\section*{Premises and claim}

\textbf{Student.} Take an isolated aluminium island. Its Hilbert space contains states with an even number of electrons, states with an odd number, and their superpositions. Why should the relative phase in such a superposition be unobservable?

\textbf{Lecturer.} That follows from a premise about measurements. A state is a density operator $\rho$ on a separable Hilbert space. A measurement outcome is represented by an effect, an operator $E$ with $0\le E\le 1$, and has probability $\mathrm{Tr}(E\rho)$. Let $G$ be a compact group with a strongly continuous unitary representation $U(g)$. The superselection premise is that every allowed effect is invariant:
\begin{equation}\label{premise}
U(g)E=EU(g)\quad\text{for all } g\in G.
\end{equation}
For an observable, this means that each spectral projector commutes with every $U(g)$. By Haar's theorem, $G$ carries a measure $dg$ of total weight 1 that is unchanged by left and right multiplication. The twirl of $\rho$ is the group average
\begin{equation}\label{twirl}
\mathcal G[\rho]=\int_G dg\,U(g)\rho\,U(g)^\dagger ,
\end{equation}
a mixture of density operators and hence a density operator. The claim is that, for every state and every allowed effect,
\begin{equation}\label{claim}
\mathrm{Tr}(E\rho)=\mathrm{Tr}\bigl(E\,\mathcal G[\rho]\bigr).
\end{equation}

\textbf{Student.} I see no electrons in that. Which groups act on the island?

\textbf{Lecturer.} Treat the ions and core electrons as a fixed background. Let $N$ count the remaining electrons, with integer eigenvalues $n$ and eigenprojectors $\Pi_n$. The island's charge is a constant plus $N$ times the electron charge. The charge group is $\mathrm U(1)$, represented by $U(\theta)=e^{i\theta N}$ with measure $d\theta/2\pi$ on $0\le\theta<2\pi$. An overall phase from the background cancels in \eqref{twirl}.

The second group comes from a rotation by $2\pi$. One electron has half-odd-integer values of $J_z/\hbar$, so $e^{-2\pi iJ_z/\hbar}$ supplies a factor $-1$ per electron. Time reversal acts on one electron as $T=-i\sigma_y\mathcal K$, where $\sigma_y$ is a Pauli matrix and $\mathcal K$ is complex conjugation in the basis of position and $\sigma_z$. The matrix $-i\sigma_y$ is real and squares to $-1$, so $T^2$ also supplies a factor $-1$ per electron. On the whole island, therefore,
\begin{equation}\label{parity}
e^{-2\pi iJ_z/\hbar}=T^2=(-1)^N\equiv P,\qquad P_\pm=\tfrac12(1\pm P).
\end{equation}
The operator $P$ is the univalence. The projector $P_+$ selects the even, bosonic states and $P_-$ the odd, fermionic ones. The group is $\{1,P\}$, with weight $1/2$ on each element. It contains the unitary $T^2$, and we assume no invariance under the antiunitary $T$.

\textbf{Student.} Then isn't your premise just conservation of charge and parity?

\textbf{Lecturer.} Conservation restricts the Hamiltonian, whereas \eqref{premise} restricts the measurements. Take normalised states $|e\rangle$ and $|o\rangle$ with even and odd $N$. The projector onto $(|e\rangle+|o\rangle)/\sqrt2$ gives probability 1 in that state and 0 in $(|e\rangle-|o\rangle)/\sqrt2$, whatever the Hamiltonian is. Since $P$ exchanges these two states, this projector would detect a $2\pi$ rotation, and \eqref{premise} excludes it. Conversely, if you demand that a $2\pi$ rotation change no probability, then $\mathrm{Tr}(EP\rho P)=\mathrm{Tr}(E\rho)$ for all $\rho$. That gives $PEP=E$, which is the premise for this group.

\section*{First derivation: averaging over the group}

\textbf{Student.} Grant the premise. Averaging can turn a pure state into a mixed one. How can every probability survive?

\textbf{Lecturer.} Fix one $g$ and move the transformation from the state to the effect. Cyclicity of the trace and \eqref{premise} give
\begin{equation}\label{orbit}
\mathrm{Tr}\bigl[E\,U(g)\rho\,U(g)^\dagger\bigr]
=\mathrm{Tr}\bigl[U(g)^\dagger E\,U(g)\rho\bigr]
=\mathrm{Tr}(E\rho).
\end{equation}
The right side does not depend on $g$. Because $E$ is bounded and $U(g)\rho\,U(g)^\dagger$ is continuous in the trace norm, we may exchange trace and integral:
\begin{equation}
\mathrm{Tr}\bigl(E\,\mathcal G[\rho]\bigr)
=\int_G dg\,\mathrm{Tr}\bigl[E\,U(g)\rho\,U(g)^\dagger\bigr]
=\mathrm{Tr}(E\rho)\int_G dg .
\end{equation}
The last integral is 1, which proves \eqref{claim}.

\textbf{Student.} That doesn't yet show that any coherence is gone.

\textbf{Lecturer.} Evaluate the average. For univalence, write $1=P_++P_-$ and $P=P_+-P_-$. The cross terms $P_+\rho P_-$ and $P_-\rho P_+$ enter $\rho$ with a plus sign and $P\rho P$ with a minus sign, so
\begin{equation}\label{GP}
\mathcal G_P[\rho]=\tfrac12(\rho+P\rho P)=P_+\rho P_++P_-\rho P_- .
\end{equation}
The boson--fermion coherence has cancelled. For charge, insert $U(\theta)=\sum_n e^{in\theta}\Pi_n$ on both sides of $\rho$:
\begin{equation}\label{GN}
\mathcal G_N[\rho]
=\sum_{n,m}\Pi_n\rho\,\Pi_m\int_0^{2\pi}\frac{d\theta}{2\pi}\,e^{i(n-m)\theta}
=\sum_n\Pi_n\rho\,\Pi_n .
\end{equation}
The integral is 1 for $n=m$ and vanishes for any other integer difference. The twirled state is block diagonal in charge.

\textbf{Student.} Then give me a state of definite phase. Model the electron pairs by an ideal boson mode, with $[a,a^\dagger]=1$, number states $|k\rangle$ and $N=2a^\dagger a$, and prepare the coherent state
\begin{equation}\label{coherent}
|\alpha\rangle=e^{-\mu/2}\sum_{k=0}^\infty\frac{\alpha^k}{\sqrt{k!}}\,|k\rangle,
\qquad \mu=|\alpha|^2 .
\end{equation}
Every component is even, so your parity twirl leaves it alone.

\textbf{Lecturer.} It does. But the charge transformation multiplies $|k\rangle$ by $e^{2ik\theta}$, so it sends $|\alpha\rangle$ to $|\alpha e^{2i\theta}\rangle$. The coefficient of $|k\rangle\langle l|$ in the average is
\begin{equation}
e^{-\mu}\frac{\alpha^k(\alpha^*)^l}{\sqrt{k!\,l!}}
\int_0^{2\pi}\frac{d\theta}{2\pi}\,e^{2i(k-l)\theta}
=e^{-\mu}\frac{\mu^k}{k!}\,\delta_{kl}.
\end{equation}
Hence
\begin{equation}\label{poisson}
\int_0^{2\pi}\frac{d\theta}{2\pi}\,|\alpha e^{2i\theta}\rangle\langle\alpha e^{2i\theta}|
=\sum_{k=0}^\infty p_k\,|k\rangle\langle k|,
\qquad p_k=e^{-\mu}\frac{\mu^k}{k!}.
\end{equation}
Under the charge premise, $|\alpha\rangle$ is equivalent to this Poisson mixture, in which the phase of $\alpha$ does not appear. The mode has to carry charge for this: on a neutral mode $U(\theta)$ acts as the identity and removes nothing. Notice also that the two sides of \eqref{poisson} are the same operator. No measurement distinguishes a uniformly random phase from a Poisson-distributed number.

\textbf{Student.} You have treated a single measurement. I could let the island evolve, measure it, and measure again.

\textbf{Lecturer.} Describe step $r$ by an operator $M_r$, a unitary for an evolution or a Kraus operator for an outcome. Assume that each is invariant up to a phase,
\begin{equation}\label{steps}
U(g)M_rU(g)^\dagger=e^{i\eta_r(g)}M_r .
\end{equation}
Evolution under a Hamiltonian that commutes with $N$ satisfies this with $\eta_r=0$. An electron annihilation operator $c$ satisfies it too, since $U(\theta)cU(\theta)^\dagger=e^{-i\theta}c$. A history of $L$ steps has the operator $M=M_L\cdots M_1$ and the probability $\mathrm{Tr}(M^\dagger M\rho)$. The phases cancel in $M^\dagger M$, so this effect obeys \eqref{premise}, and \eqref{claim} holds for the entire history.

\textbf{Student.} Perhaps the twirl removes too little. Could two different twirled states still have identical statistics?

\textbf{Lecturer.} Not if we add the premise that every invariant effect is allowed. For an arbitrary effect $A$, define
\begin{equation}
\bar A=\int_G dg\,U(g)^\dagger A\,U(g),
\qquad
\mathrm{Tr}(\bar A\rho)=\mathrm{Tr}\bigl(A\,\mathcal G[\rho]\bigr).
\end{equation}
The operator $\bar A$ lies between 0 and 1. It is invariant, because conjugation with $U(h)$ replaces $g$ by $gh$ and leaves the measure unchanged. If $\rho$ and $\rho'$ agree on all invariant effects, they agree on every $\bar A$. Then $\mathcal G[\rho]$ and $\mathcal G[\rho']$ agree on every $A$, including every projector of rank one, and so they are equal.

\section*{Second derivation: sectors and matrix elements}

\textbf{Student.} Your argument averages over transformations that nobody applies to the island. Can you reach the mixed state without averaging?

\textbf{Lecturer.} Yes, from eigenvalues. Suppose the Hilbert space is a direct sum of sectors, with orthogonal projectors $\Lambda_j$, on each of which $U(g)$ acts as a number:
\begin{equation}\label{sectors}
U(g)=\sum_j\chi_j(g)\Lambda_j,\qquad \sum_j\Lambda_j=1,\qquad |\chi_j(g)|=1 .
\end{equation}
Sectors with the same function $\chi_j$ are merged, so different labels mean different functions. For univalence the projectors are $P_\pm$, with $\chi_\pm(P)=\pm1$. For charge they are the $\Pi_n$, with $\chi_n(\theta)=e^{in\theta}$.

Let $B$ be any bounded operator that commutes with every $U(g)$. Multiply the vanishing commutator by $\Lambda_j$ on the left and $\Lambda_l$ on the right:
\begin{equation}\label{lemma}
0=\Lambda_j\,[U(g),B]\,\Lambda_l
=\bigl[\chi_j(g)-\chi_l(g)\bigr]\Lambda_jB\Lambda_l .
\end{equation}
For $j\ne l$ there is a $g$ at which the bracket is nonzero, so $\Lambda_jB\Lambda_l=0$. Conversely, a block-diagonal operator commutes with \eqref{sectors}. Being invariant and being block diagonal are thus the same property.

\textbf{Student.} That constrains the effects. My state still has components in several sectors.

\textbf{Lecturer.} Write it as $|\psi\rangle=\sum_j|\psi_j\rangle$ with $|\psi_j\rangle=\Lambda_j|\psi\rangle$. By \eqref{lemma}, an allowed effect has no matrix element between different sectors, so
\begin{equation}
\langle\psi|E|\psi\rangle
=\sum_{j,l}\langle\psi_j|E|\psi_l\rangle
=\sum_j\langle\psi_j|E|\psi_j\rangle .
\end{equation}
The last expression is the probability in the mixture $\sum_j|\psi_j\rangle\langle\psi_j|$. Every density operator is a mixture of pure states, and probabilities are linear in the state. Therefore
\begin{equation}\label{blocks}
\mathrm{Tr}(E\rho)=\mathrm{Tr}\bigl(E\,\mathcal D[\rho]\bigr),
\qquad
\mathcal D[\rho]=\sum_j\Lambda_j\rho\,\Lambda_j .
\end{equation}
With $\Lambda_j=P_\pm$ this removes the boson--fermion coherence, and with $\Lambda_j=\Pi_n$ it makes the state block diagonal in charge.

\textbf{Student.} But the claim was about $\mathcal G$. If you identify $\mathcal D$ with $\mathcal G$ by quoting \eqref{GP} and \eqref{GN}, the second proof depends on the first.

\textbf{Lecturer.} We identify them by uniqueness. An invariant operator is block diagonal, so it is fixed by its diagonal blocks. Hence $\mathcal D[\rho]$ is the unique invariant operator whose diagonal blocks are those of $\rho$. Now check these two properties on the definition \eqref{twirl}. Conjugation with $U(h)$ replaces $g$ by $hg$, so $\mathcal G[\rho]$ is invariant. Within one sector the integrand is constant:
\begin{equation}
\Lambda_jU(g)\rho\,U(g)^\dagger\Lambda_j
=|\chi_j(g)|^2\Lambda_j\rho\,\Lambda_j
=\Lambda_j\rho\,\Lambda_j .
\end{equation}
So $\mathcal G[\rho]$ has the diagonal blocks of $\rho$, and $\mathcal G[\rho]=\mathcal D[\rho]$. Together with \eqref{blocks} this proves \eqref{claim}, without \eqref{orbit} and without a Fourier integral.

\textbf{Student.} And where do the Poisson weights come from, if no phase is averaged?

\textbf{Lecturer.} From the eigenvalue equation $a|\alpha\rangle=\alpha|\alpha\rangle$, which characterises the coherent state. Put $z_k=\langle k|\alpha\rangle$ and use $\langle k|a=\sqrt{k+1}\,\langle k+1|$. This gives $\sqrt{k+1}\,z_{k+1}=\alpha z_k$. Each charge sector of the pair mode is spanned by a single $|k\rangle$, so $\mathcal D$ produces a mixture of number states with weights $p_k=|z_k|^2$. They obey
\begin{equation}
(k+1)\,p_{k+1}=\mu\,p_k
\quad\Longrightarrow\quad
p_k=p_0\frac{\mu^k}{k!}.
\end{equation}
Normalisation requires $p_0e^\mu=1$, and we have the Poisson mixture again.

\textbf{Student.} Does a superselection rule then remove all interference?

\textbf{Lecturer.} The diagonal blocks remain intact. A superposition of spin up and spin down of an unpaired electron, at fixed $N$, is unchanged by both twirls. Moreover, the projector onto any unit vector $|\phi\rangle$ within one sector is invariant. If all these projectors are allowed, the probabilities $\langle\phi|\rho|\phi\rangle$ determine each block by the polarisation identity. This route therefore also shows that different twirled states can be distinguished.

The two rules are nested. Since $P=U(\pi)$, the charge premise implies the univalence premise. The parity twirl keeps $\Pi_n\rho\,\Pi_m$ whenever $n-m$ is even, and the charge twirl keeps it when $n=m$. Thus $\mathcal G_N[\mathcal G_P[\rho]]=\mathcal G_N[\rho]$.

\section*{A model island}

\textbf{Student.} Show me one state on which the two twirls differ.

\textbf{Lecturer.} Model the island by the pair mode and one spin-up orbital, with annihilation operator $c$ and occupation $s=0$ or 1. Then $N=2k+s$. Take $\alpha=\sqrt\mu$ and $\rho=|\psi\rangle\langle\psi|$, where
\begin{equation}
|\psi\rangle=|\alpha\rangle\otimes\bigl(\sqrt{1-w}\,|0\rangle+\sqrt w\,|1\rangle\bigr)
\end{equation}
and $w$ is the probability of odd parity. Here $P=(-1)^s$, while a value of $N$ fixes both $k$ and $s$. With $\omega=(1-w)|0\rangle\langle0|+w|1\rangle\langle1|$, the twirls are
\begin{equation}
\mathcal G_P[\rho]=|\alpha\rangle\langle\alpha|\otimes\omega,
\qquad
\mathcal G_N[\rho]=\sum_kp_k|k\rangle\langle k|\otimes\omega .
\end{equation}
In all three states $k$ and $s$ are independent, and $k$ has mean and variance $\mu$. So $\langle P\rangle=1-2w$ and $\langle N\rangle=2\mu+w$. A charging energy $H=\varepsilon(N-n_g)^2$, with energy scale $\varepsilon$ and offset $n_g$, has the mean
\begin{equation}
\langle H\rangle=\varepsilon\bigl[(2\mu+w-n_g)^2+4\mu+w(1-w)\bigr].
\end{equation}
The operator $c+c^\dagger$ changes $N$ by one and has mean $2\sqrt{w(1-w)}$ in $\rho$. The operator $a+a^\dagger$ changes $N$ by two and has mean $2\sqrt\mu$. The purity, the trace of the squared state, falls from 1 to $(1-w)^2+w^2$ under the parity twirl. The charge twirl multiplies that by $\sum_kp_k^2=e^{-2\mu}I_0(2\mu)$, where $I_0$ is the modified Bessel function.

Assume $\mu=4$, $w=0.2$, $n_g=8$ and $\varepsilon=0.1$ meV. These are parameters of the model, and the results belong to the model and not to aluminium.

\begin{center}
\begin{tabular}{lccc}
Quantity & $\rho$ & $\mathcal G_P[\rho]$ & $\mathcal G_N[\rho]$\\
\hline
$\langle P\rangle$ & 0.600 & 0.600 & 0.600\\
$\langle N\rangle$ & 8.20 & 8.20 & 8.20\\
$\langle H\rangle$ in meV & 1.62 & 1.62 & 1.62\\
$\langle c+c^\dagger\rangle$ & 0.800 & 0 & 0\\
$\langle a+a^\dagger\rangle$ & 4 & 4 & 0\\
Purity & 1 & 0.680 & 0.0975
\end{tabular}
\end{center}

\textbf{Student.} The last three rows distinguish the states.

\textbf{Lecturer.} They distinguish the operators, but none supplies a measurement allowed by the charge premise. Univalence excludes $c+c^\dagger$, and the charge premise excludes $a+a^\dagger$ as well. Purity is quadratic in the state, so it is not the probability of an outcome on a single island.

The two twirls leave the same purity at $\mu=0$ and separate as the pair mode fills, as you see in the plot of purity against $\mu$ at fixed $w=0.2$. The parity twirl leaves 0.680 for every $\mu$, whereas the charge twirl also removes the coherence between different pair numbers, so its purity keeps falling and reaches 0.0975 at the table's $\mu=4$. Yet at each $\mu$ all three states give the same probability for every effect allowed by the charge premise.

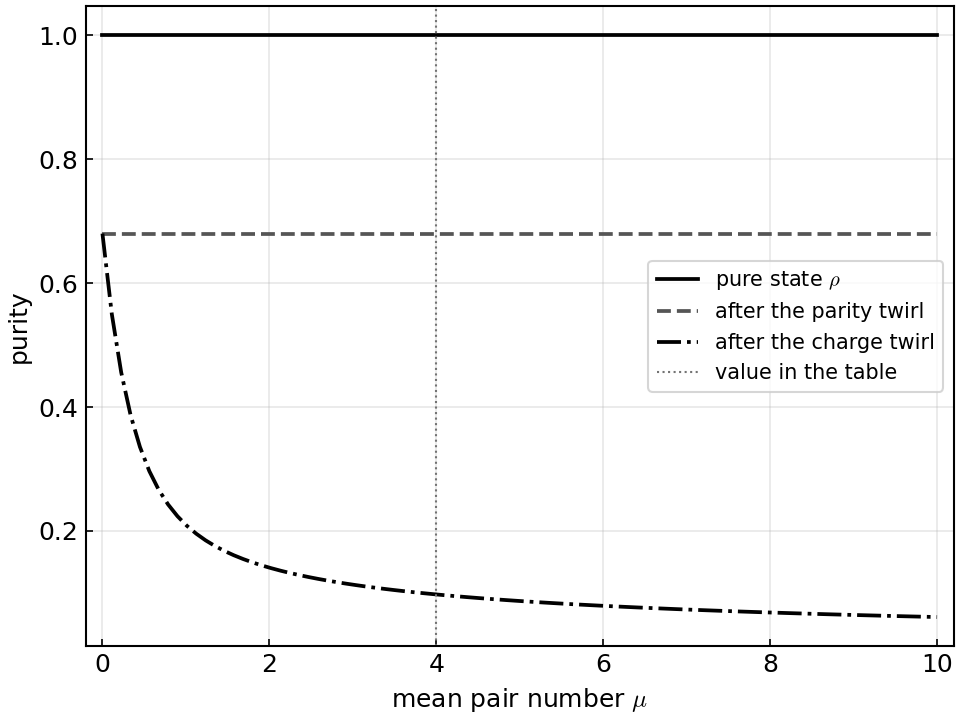

\section*{What each route assumes}

\textbf{Student.} Both routes end at the same state. Do they rest on the same hypotheses?

\textbf{Lecturer.} Both use the probability rule $\mathrm{Tr}(E\rho)$ and the premise \eqref{premise}. Neither derives that premise. Beyond this, they differ.

The first route needs a normalised measure on the group and a representation that can be integrated. Normalisation gives \eqref{claim}, and invariance of the measure gives the converse; compactness supplies both. The general proof needs no eigenvectors, and the $U(g)$ need not commute with each other. The spectrum enters when we evaluate the average, through $P^2=1$ in \eqref{GP} and through the integer differences $n-m$ in \eqref{GN}.

The second route needs the decomposition \eqref{sectors}, which forces the $U(g)$ to commute. It reaches \eqref{blocks} without a measure, without compactness and without integer eigenvalues. The measure enters at the last step, when $\mathcal D$ is identified with $\mathcal G$.

\textbf{Student.} Is there a case that one route covers and the other does not?

\textbf{Lecturer.} There is one each way. Let the group $\{\pm1,\pm i\sigma_x,\pm i\sigma_y,\pm i\sigma_z\}$ act on a single spin. The Pauli matrices have no common eigenvector, so \eqref{sectors} is unavailable. The first route applies and gives
\begin{equation}
\mathcal G[\rho]=\tfrac14\bigl(\rho+\sigma_x\rho\sigma_x+\sigma_y\rho\sigma_y+\sigma_z\rho\sigma_z\bigr)=\tfrac12\,\mathbf 1 ,
\end{equation}
because each Pauli component of $\rho$ keeps its sign in two terms and changes it in the other two.

Now let the real line act by $U(t)=e^{itS}$, where $S$ is self-adjoint with a complete set of eigenvectors and arbitrary real eigenvalues. The second route gives \eqref{blocks}, with the eigenprojectors of $S$. But the line has no normalised invariant measure: all unit intervals would have equal weight, and the total would be zero or infinite. The average \eqref{twirl} is then undefined on that group.

\textbf{Student.} One more objection. Bring in a second island with pair mode $b$ in a coherent state $|\beta\rangle$. The transfer operator $a^\dagger b+b^\dagger a$ commutes with the total charge, yet its mean is $2\,\mathrm{Re}(\alpha^*\beta)$. It sees the phase of $\alpha$.

\textbf{Lecturer.} It sees the relative phase, and that brings out a condition shared by both routes: $U(g)$ must act on everything the measurement involves. The joint twirl multiplies $\alpha$ and $\beta$ by the same factor $e^{2i\theta}$, so $\alpha^*\beta$ survives, as \eqref{claim} requires. Twirling each island separately is a different operation and makes the mean zero. For $\beta=\alpha$ in our model, the joint twirl leaves the mean at $2\mu=8$. The transfer operator does not commute with the charge of the first island, so it violates the premise under which we twirled that island by itself.

\textbf{Student.} Then what must ``isolated'' mean, given that a measurement needs an apparatus?

\textbf{Lecturer.} It is sufficient that the apparatus starts uncorrelated with the island, in a state $\tau$ invariant under its own representation $V(g)$, and that the joint effects commute with $U(g)\otimes V(g)$. The joint twirl is then
\begin{equation}
\int_G dg\;U(g)\rho\,U(g)^\dagger\otimes V(g)\tau V(g)^\dagger
=\mathcal G[\rho]\otimes\tau .
\end{equation}
By \eqref{claim} applied to the pair, $\rho\otimes\tau$ and $\mathcal G[\rho]\otimes\tau$ give identical statistics. Your second island escapes this conclusion because $|\beta\rangle\langle\beta|$ is not invariant under the charge group for $\beta\ne0$. With an invariant apparatus, the univalence premise makes an even--odd superposition equivalent to its even--odd mixture, and the charge premise makes $|\alpha\rangle$ equivalent to the Poisson mixture \eqref{poisson}.